# Maximum turn-off current density of a MOS-controlled thyristor

## Problem

A thyristor cell has four layers: a p emitter at the anode, an n base, a p base and an n emitter at the cathode. An n-channel MOSFET, the off-FET, connects the n base to the anode metal when its gate is driven positive. Find the largest current density at which closing this switch removes the latched state. Find how the limit depends on channel density and temperature, and evaluate it for a 4H-SiC model cell with a low inversion-channel mobility.

## Conventions and premises

Currents are positive from anode to cathode. Every current is divided by the cell area $A$ and written as a density $J$. Transistor 2 is the shorted one: p emitter, n base, p base. Transistor 1 is the other: n emitter, p base, n base. The middle junction is the collector of both.

1. The state is static, all cells carry the same current, and there is no avalanche multiplication.
2. The forward common-base gains $\alpha_1,\alpha_2$ lie between 0 and 1 and do not depend on current. They satisfy $g=\alpha_1+\alpha_2-1>0$.
3. Each junction follows the Ebers–Moll law. Emitter junction 2, at forward voltage $x$, injects $J_{F2}=J_S(e^{x/\phi_T}-1)$, with $\phi_T=k_BT/q$.
4. The p emitter is at the potential of the anode metal. The emitter junction is represented by one node, at the middle of the emitter stripe.
5. The channel obeys the gradual-channel approximation with constant mobility $\mu$, oxide capacitance per area $C_{ox}$ and threshold voltage $V_T$. The gate voltage $V_G$ is measured from the anode metal, and $V_{ov}=V_G-V_T>0$.

The cell is *latched* if its middle junction is forward biased. *Turn-off* at a load current density $J$ means that no latched static state exists at that $J$ with the off-FET closed.

## Solution

### Step 1. Resistance of the off-FET path

Let $y$ run along the channel from the anode contact ($y=0$) to the n base ($y=L$). The channel potential lies below that of the anode metal by $u(y)$, with $u(0)=0$ and $u(L)=V_D$. The inversion charge per area has magnitude $C_{ox}(V_{ov}+u)$. The plus sign arises because the gate voltage is referred to the anode, the more positive end of the channel. For channel width $Z$ the current is

$$I_{off}=Z\mu C_{ox}(V_{ov}+u)\frac{du}{dy}.$$

The current is the same at every $y$. Integration over the channel length gives

$$I_{off}=\frac{Z\mu C_{ox}}{L}\left(V_{ov}+\frac{V_D}{2}\right)V_D .$$

For $V_D\ll 2V_{ov}$ this is a resistor,

$$R_{ch}=\frac{L}{Z\mu C_{ox}(V_G-V_T)} .$$

The current then spreads sideways in the n base. Let the emitter half-stripe have width $w$ and the base sheet resistance be $R_\square$. Assume that the off-current is taken up uniformly over the half-stripe. At distance $x'$ from its middle the lateral current is $I_{off}x'/w$, so the voltage between edge and middle is

$$\int_0^w\frac{R_\square}{Z}\,\frac{I_{off}x'}{w}\,dx'=\frac{R_\square w}{2Z}I_{off},
\qquad R_B=\frac{R_\square w}{2Z}.$$

The two parts are in series between the anode metal and the middle of the base:

$$R_{off}=\frac{L}{Z\mu C_{ox}(V_G-V_T)}+\frac{R_\square w}{2Z}.$$

An emitter-junction voltage $x$ therefore drives $J_{off}(x)=x/\rho$, where $\rho=R_{off}A$.

### Step 2. Current balance of the shorted thyristor

The anode current divides between the emitter junction and the FET, so $J_{E2}=J-J_{off}$. Both parts enter the n base, and their sum $J$ crosses the middle junction.

Let $J_R$ be the current that the middle junction injects on its own account. It is positive under forward bias and negative under reverse bias. Fractions $r_1$ and $r_2$ of it reach the emitter junctions of transistors 1 and 2. They are parts of one current, so $r_1+r_2\le1$. The three junctions give

$$J=J_{F1}-r_1J_R,$$
$$J-J_{off}=J_{F2}-r_2J_R,$$
$$J=\alpha_1J_{F1}+\alpha_2J_{F2}-J_R .$$

The minus signs appear because forward current of the middle junction opposes the device current. Insert $J_{F1}$ and $J_{F2}$ from the first two lines into the third:

$$J=\alpha_1(J+r_1J_R)+\alpha_2(J-J_{off}+r_2J_R)-J_R .$$

Collecting the terms in $J_R$ gives

$$J_R=\frac{gJ-\alpha_2J_{off}}{K},\qquad K=1-\alpha_1r_1-\alpha_2r_2 .$$

Since both gains are below 1 and $r_1+r_2\le1$, $K$ is positive. The cell is thus latched exactly when $\alpha_2J_{off}<gJ$. With the turn-off gain

$$\beta=\frac{\alpha_2}{\alpha_1+\alpha_2-1},$$

turn-off requires the FET to carry at least $J/\beta$. The gain in the numerator is that of the shorted transistor, because the FET diverts current from that transistor's emitter.

### Step 3. The emitter voltage at the limit

The junction voltage $x$ must itself satisfy the second junction equation,

$$J_{F2}(x)=J-J_{off}(x)+r_2\,\frac{gJ-\alpha_2J_{off}(x)}{K}.$$

The left side rises with $x$ from zero without bound. The right side is positive at $x=0$ and falls with $x$. There is therefore one solution, $x_0$.

Define $x^*$ by $J_{off}(x^*)=J/\beta$. By Step 2 the cell is latched if and only if $x_0<x^*$. This holds if and only if, at $x^*$, the left side already exceeds the right side. There the last term vanishes, and

$$J-\frac J\beta=J\,\frac{\alpha_2-g}{\alpha_2}=\frac{1-\alpha_1}{\alpha_2}J .$$

Let $V_{BE}(J)$ be the voltage at which the emitter junction injects this current:

$$V_{BE}(J)=\phi_T\ln\left(1+\frac{(1-\alpha_1)J}{\alpha_2J_S}\right).$$

The cell is latched if and only if $x^*>V_{BE}(J)$. Since $J_{off}$ rises with voltage, this is the same as

$$J>\beta J_{off}\big(V_{BE}(J)\big).$$

This argument used a $J_{off}$ that starts at zero and rises without bound. It therefore holds for the resistor and for the full channel law of Step 1.

### Step 4. The maximum current density

For the resistor, compare $J$ with $\beta V_{BE}(J)/\rho$. The latter is zero at $J=0$, is strictly concave, and grows only logarithmically at large $J$. If its initial slope exceeds 1, that is, if

$$\frac{(1-\alpha_1)\phi_T}{g\rho J_S}>1,$$

the two curves cross at one positive current density. Below the crossing the cell turns off, and above it the cell stays latched. The turn-off condition is

$$\boxed{J<J_{max}=\frac{\alpha_2}{\alpha_1+\alpha_2-1}\;\frac{V_{BE}}{R_{off}A}},\qquad V_{BE}=V_{BE}(J_{max}).$$

*Finite channel voltage.* The channel law of Step 1 corresponds to a resistance $L/[Z\mu C_{ox}(V_{ov}+V_D/2)]$, which is below $R_{ch}$ for $V_D>0$. At each positive $V_{BE}$ the FET path then carries more current than the resistor model gives. The condition of Step 3 is therefore still met for all $0<J\le J_{max}$, and the boxed value is a lower bound to the limit with the full channel law. That limit follows from

$$V_{BE}=V_D+R_BI_{off}(V_D),\qquad J=\frac{\beta I_{off}(V_D)}{A},$$

solved together with $V_{BE}(J)$.

### Step 5. Channel density

For a half-cell of pitch $p$ with one channel, $A=Zp$, so the channel density is $Z/A=1/p$ and

$$\rho=\frac{A}{Z}\left[\frac{L}{\mu C_{ox}V_{ov}}+\frac{R_\square w}{2}\right].$$

At fixed bracket and fixed $V_{BE}$, $J_{max}$ is proportional to $Z/A$. The slow change of $V_{BE}$ can be included. When the emitter current is far above $J_S$, $J\,\partial V_{BE}/\partial J=\phi_T$. Taking the logarithmic derivative of $\rho J_{max}=\beta V_{BE}(J_{max})$ gives

$$\frac{d\ln J_{max}}{d\ln(Z/A)}=\frac{1}{1-\phi_T/V_{BE}} .$$

Let $f=R_{ch}/R_{off}$ be the channel's share of the resistance. Since $d\ln\rho/d\ln\mu=-f$, the same step gives

$$\frac{d\ln J_{max}}{d\ln\mu}=\frac{f}{1-\phi_T/V_{BE}} .$$

### Step 6. Temperature

Take $J_S=J_0(T/T_1)^{\gamma}e^{-E_g/k_BT}$ with a constant gap $E_g$ and a reference temperature $T_1$. For an emitter current far above $J_S$,

$$V_{BE}=\frac{E_g}{q}-\phi_T\ln\frac{J_0(T/T_1)^\gamma}{J_{F2}} .$$

At fixed current and fixed gains, differentiation gives

$$\frac{\partial V_{BE}}{\partial T}=-\frac{E_g/q-V_{BE}+\gamma\phi_T}{T}.$$

This is negative for $V_{BE}<E_g/q$. If $\rho$ is also constant, $J_{max}$ falls with temperature.

Rising gains act in the same direction:

$$\frac{\partial\beta}{\partial\alpha_1}=-\frac{\alpha_2}{g^2}<0,\qquad
\frac{\partial\beta}{\partial\alpha_2}=-\frac{1-\alpha_1}{g^2}<0 .$$

A rise of either gain also lowers $(1-\alpha_1)/\alpha_2$, and with it $V_{BE}(J)$. The curve $\beta V_{BE}(J)/\rho$ drops, so its crossing moves to a lower current density.

The mobility can change the sign of the trend. Let $\mu\propto T^m$, with the gains, $V_{ov}$ and $R_B$ constant. Then $d\ln\rho/dT=-fm/T$, and

$$\left(1-\frac{\phi_T}{V_{BE}}\right)\frac{d\ln J_{max}}{dT}
=\frac1T\left[fm-\frac{E_g/q-V_{BE}+\gamma\phi_T}{V_{BE}}\right].$$

Under these premises $J_{max}$ falls with temperature if and only if

$$m<m_c=\frac{E_g/q-V_{BE}+\gamma\phi_T}{fV_{BE}} .$$

A mobility that decreases with temperature ($m<0$) satisfies this whenever $V_{BE}<E_g/q$. A mobility that increases faster than $T^{m_c}$ makes $J_{max}$ rise.

## Numerical illustration: a 4H-SiC model cell

The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016). The source states no temperature for it, and the model keeps it constant. The other data are as follows.

| Quantity | Value | Status |
|---|---|---|
| temperature $T_1$ | 300 K | given |
| gate voltage $V_G$ | 20 V | given |
| threshold voltage $V_T$ | 5 V | assumed |
| channel mobility $\mu$ | 20 cm²/(V s) | assumed |
| channel length $L$ | 1000 nm | assumed |
| oxide thickness | 50 nm | assumed |
| oxide relative permittivity | 3.9 | assumed |
| half-cell pitch $p$ | 10000 nm | assumed |
| emitter half-width $w$ | 8000 nm | assumed |
| base sheet resistance $R_\square$ | 800 Ω | assumed |
| gains $\alpha_1$, $\alpha_2$ | 0.5, 0.8 | assumed |
| reverse fractions $r_1$, $r_2$ | 0.3, 0.2 | assumed |
| prefactor $J_0$ at $T_1$ | 10⁷ A/cm² | assumed |
| exponent $\gamma$ | 3 | assumed |

**Resistance.** The oxide capacitance is 6.91 × 10⁻⁸ F/cm². The channel contributes 0.00483 Ω cm² and the base 3.20 × 10⁻⁴ Ω cm². Their sum is $\rho$ = 0.00515 Ω cm². The channel's share is 93.8 percent, so the low mobility sets most of the resistance.

**Limit.** The turn-off gain is $\beta$ = 2.67. Solving $\rho J=\beta V_{BE}(J)$ gives $V_{BE}$ = 3.02 V and

$J_{max}$ = 1570 A/cm².

At this limit the FET path carries 587 A/cm². The full channel law, with $V_D$ = 2.82 V, raises the limit to 1700 A/cm². The resistor formula lies below it, as Step 4 requires.

**Check against the junction equations.** At eleven tenths of the resistor-model $J_{max}$, the equations of Steps 2 and 3 give $J_R$ = 67.1 A/cm². This is positive, so the cell is latched. At nine tenths they would require a negative $J_R$ of magnitude 67.0 A/cm². A forward-biased middle junction cannot supply it, so the cell turns off.

**Temperature.** The critical mobility exponent at $T_1$ is $m_c$ = 0.112. The resistor model then gives, at 450 K with gains and $V_{ov}$ unchanged:

| Assumed mobility law | $J_{max}$ at the higher temperature (A/cm²) |
|---|---|
| constant $\mu$ | 1480 |
| $\mu\propto T$ | 2160 |

The first value lies below the limit at $T_1$ and the second above it. In this model cell the sign of the temperature trend is decided by the channel mobility.

$J_{max}$ of the resistor model is plotted against temperature for the two assumed mobility laws, with the gains, $R_B$ and $V_{ov}$ = 15.0 V held fixed. Both curves start from the same limit at $T_1$, 1570 A/cm². With constant mobility the limit falls slowly on heating, whereas with $\mu\propto T$ it rises.

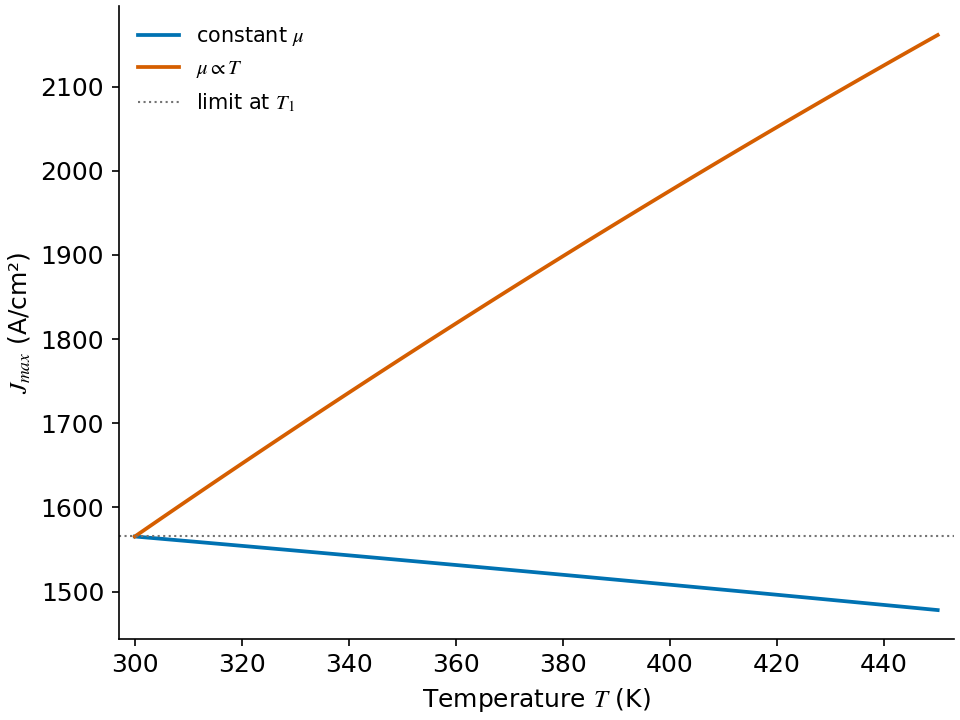

